# How the minimum preionisation density responds to field, pressure and fluorine

Preionisation supplies an ArF laser gas with free seed electrons of density $n_0$, and the discharge field turns each seed into an avalanche. We call the discharge uniform if the avalanche heads overlap before the space-charge field of a single head reaches the applied field, which we take as the onset of a streamer.

**Question.** A neon-buffered mixture at 4 bar just meets this condition. One operating parameter is raised. Does the required seed density rise or fall, and by how much?

## Premises

- A uniform, constant field $E$ is switched on at $t=0$ and governs the electron motion up to the streamer threshold.
- Electrons drift along $z$ at speed $v=\mu E$, with mobility $\mu$, and diffuse isotropically with coefficient $D$. Their characteristic energy, expressed in volts, is $T_e=D/\mu$.
- The net growth per unit length is $\alpha=\alpha_i-\eta>0$, ionisation minus attachment. Every seed produces the mean avalanche.
- The field of a head is estimated as that of its electrons, lumped at the centre and evaluated at the head radius. The field of the ions is left out.
- We treat the bulk of the gas, without electrode effects. The threshold must be reached within the electrode gap $d$.

## The bound

The electron density obeys

$$\frac{\partial n}{\partial t}+v\frac{\partial n}{\partial z}=D\nabla^2 n+\alpha v n .$$

After a drift distance $x=vt$, one seed has become a Gaussian cloud of $e^{\alpha x}$ electrons. At distance $\rho$ from its centre,

$$n=e^{\alpha x}\,w(\rho),\qquad w=\frac{e^{-\rho^2/r^2}}{(\pi r^2)^{3/2}},\qquad r^2=4Dt=\frac{4T_e x}{E}.$$

We take $r$ as the head radius. With $q$ the elementary charge, the ratio of head field to applied field is

$$\frac{q\,e^{\alpha x}}{4\pi\varepsilon_0 r^2E}=\frac{\ell}{x}\,e^{\alpha x},\qquad \ell=\frac{q}{16\pi\varepsilon_0T_e}.$$

This ratio has its minimum at $x=1/\alpha$. The critical length $x_c$ is the point where it rises through unity. The number of e-foldings, $K=\alpha x_c$, is therefore the root above 1 of

$$K-\ln K=-\ln(\alpha\ell),\tag{1}$$

which exists for $\alpha\ell<e^{-1}$.

We count the heads as overlapping when the seed spacing $n_0^{-1/3}$ is smaller than the radius $r_c$ reached at $x_c$. This gives

$$n_0>n_{\min}=r_c^{-3}=\left(\frac{E}{4T_ex_c}\right)^{3/2}.\tag{2}$$

The convention corresponds to a definite graininess. For seeds placed independently at random, Campbell's theorem gives the relative variance of the summed electron density as

$$\frac{1}{n_0}\int w^2\,dV=\frac{1}{(2\pi)^{3/2}n_0r_c^3}.$$

At $n_0=n_{\min}$ the rms fluctuation is 25% of the mean. A tighter tolerance multiplies the bound by a constant and leaves all the response factors below unchanged.

## A model laser gas

Let the gas be ideal, with number density $N=p/k_BT$ and fluorine fraction $f$. We assume

$$\alpha_i=AN e^{-b},\qquad b=\frac{BN}{E},\qquad \eta=\sigma fN,$$

and treat $A$, $B$, $\sigma$ and $T_e$ as independent of field, pressure, gas temperature and $f$.

The operating point is $p$ = 400 kPa (4 bar), $T$ = 300 K, $f$ = 0.001, $E$ = 15 kV/cm and $d$ = 20 mm. The assumed parameters are $A$ = 2 × 10⁻²¹ m², $B$ = 6 × 10⁻²⁰ V m², $\sigma$ = 10⁻²⁰ m² and $T_e$ = 4 V. All numerical results belong to this model gas.

At the operating point, $b$ = 3.86, $\alpha_i$ = 40.6 cm⁻¹ and $\eta$ = 9.66 cm⁻¹, so $\alpha$ = 30.9 cm⁻¹. Equation (1) gives $K$ = 18.0 and $x_c$ = 5.82 mm. The head radius is then 0.249 mm, and $n_{\min}$ = 6.47 × 10⁴ cm⁻³.

## One rule for all responses

Since $\ell\propto1/T_e$, differentiating Eq. (1) gives

$$(K-1)\,d\ln K=d\ln T_e-d\ln\alpha .$$

Inserting $x_c=K/\alpha$ in Eq. (2) then yields

$$d\ln n_{\min}=\frac32\Big[d\ln E+g\,(d\ln\alpha-d\ln T_e)\Big],\qquad g=\frac{K}{K-1}.\tag{3}$$

Here $g$ = 1.059. Its excess over 1 accounts for the shift in the number of e-foldings. For any parameter $u$, define the sensitivity $S_u=d\ln n_{\min}/d\ln u$. Multiplying $u$ by $s$ is predicted to multiply the bound by $s^{S_u}$. We use $s$ = 1.1 throughout.

## Predictions by reasoning

**1. Raise the field at fixed gas density.** Electrons cover a given distance sooner and have less time to spread. They also multiply faster, which shortens $x_c$. Both effects shrink the head, so more seeds are needed. With $d\ln\alpha/d\ln E=b\alpha_i/\alpha$,

$$S_E=\frac32\left(1+g\,b\,\frac{\alpha_i}{\alpha}\right).$$

The value is 9.55, and faster multiplication supplies the larger part.

**2. Raise the pressure at fixed field.** There are more collisions per unit length, but the factor $e^{-b}$ falls. For $b>1$ the second effect wins: the avalanche grows more slowly, travels further and spreads more. Fewer seeds are needed. With $d\ln\alpha/d\ln N=1-b\alpha_i/\alpha$,

$$S_p=\frac32\,g\left(1-b\,\frac{\alpha_i}{\alpha}\right),$$

which is −6.46.

**3. Raise pressure and field together.** At fixed $E/N$, both $E$ and $\alpha$ are proportional to $N$. If $K$ stayed constant, $r_c$ would scale as $1/N$ and the bound as $N^3$. Including the shift of $K$,

$$S_{E/N\ \mathrm{fixed}}=S_E+S_p=\frac32(1+g),$$

which is 3.09. The sign of the pressure response thus depends on whether the field follows the pressure.

**4. Warm the gas at fixed pressure and field.** The density falls as $1/T$, so this reverses case 2: $S_T=-S_p$, and more seeds are needed. In a sealed chamber of fixed volume, uniform warming leaves $N$, and hence the bound, unchanged.

**5. Raise the characteristic energy at fixed $\alpha$ and $E$.** Stronger diffusion widens the head. The wider head also needs more electrons to reach the threshold, which lengthens $x_c$. Both effects lower the bound: $S_{T_e}=-3g/2$, or −1.59.

**6. Add fluorine.** Attachment slows the net growth and gives the head more time to spread, so the bound falls:

$$S_f=-\frac32\,g\,\frac{\eta}{\alpha},$$

which is −0.496.

## Check by calculation

For each change we recompute $\alpha$ and $\ell$, solve Eq. (1) again and evaluate Eq. (2). The factors are ratios of the new bound to the original one.

| Quantity multiplied by 1.1 | Predicted factor | Calculated factor | New $x_c$ (mm) |
|---|---|---|---|
| 1. Field | 2.49 | 2.32 | 3.65 |
| 2. Pressure, fixed field | 0.540 | 0.489 | 9.37 |
| 3. Pressure and field | 1.34 | 1.34 | 5.26 |
| 4. Gas temperature, fixed pressure | 1.85 | 1.73 | 4.04 |
| 5. Characteristic energy | 0.860 | 0.860 | 5.85 |
| 6. Fluorine fraction | 0.954 | 0.951 | 6.02 |

Every sign is as predicted. The largest departure of a calculated factor from its prediction is 9.4%. Departures arise because the prediction holds the sensitivity at its starting value across the step. The field is the strongest lever: a seed density twice the original bound no longer suffices after change 1.

## A delay can reverse the fluorine response

Equation (2) counts electrons that are still free when the field arrives. Suppose the preionisation pulse ends a time $t_d$ earlier, and electrons are meanwhile lost by attachment at the rate $\nu=k_afN$, without detachment. The source must then create at least

$$n_{\mathrm{src}}=n_{\min}\,e^{\nu t_d},\qquad \frac{d\ln n_{\mathrm{src}}}{d\ln f}=S_f+\nu t_d .$$

The two terms have opposite signs and cancel at $t_d=-S_f/\nu$. With an assumed field-free rate coefficient $k_a$ = 10⁻⁹ cm³/s, this delay is 5.14 ns. At a longer delay of 20 ns, change 6 multiplies the demand on the source by 1.15, although it lowers $n_{\min}$.

## Range of the predictions

The premises require $x_c<d$, which every row of the table satisfies. Setting $x_c=d$ in the threshold condition gives $\alpha=d^{-1}\ln(d/\ell)$, and hence the field

$$E_d=\frac{BN}{\ln\!\left[AN\big/\left(\eta+d^{-1}\ln(d/\ell)\right)\right]}.$$

For the original gas, $E_d$ = 12.6 kV/cm. Below this field a single avalanche reaches the anode before it reaches the streamer threshold, so the bound and its sensitivities apply for $E>E_d$.

The bound climbs steeply with the field at a fixed pressure of 400 kPa, and much more gently when the pressure follows the field at fixed $E/N$, as the plot of Eqs. (1) and (2) shows for $T$ = 300 K, $f$ = 0.001 and $T_e$ = 4 V. The predicted power law with $S_E$ = 9.55 touches the fixed-pressure curve at the operating point and lies above it on both sides, because the sensitivity falls as the field rises. To the left of $E_d$, the fixed-pressure curve would require a gap longer than 20 mm.

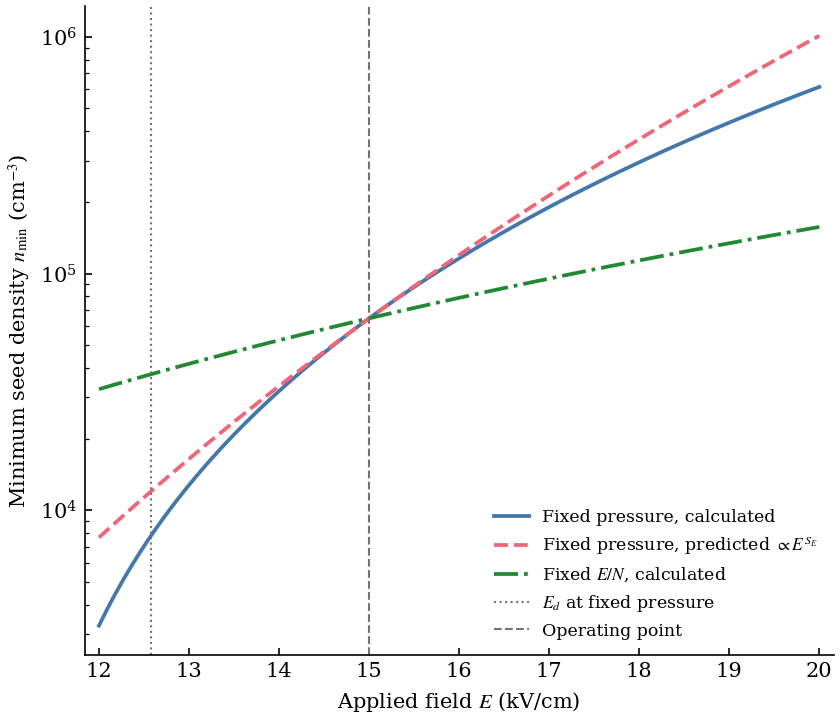

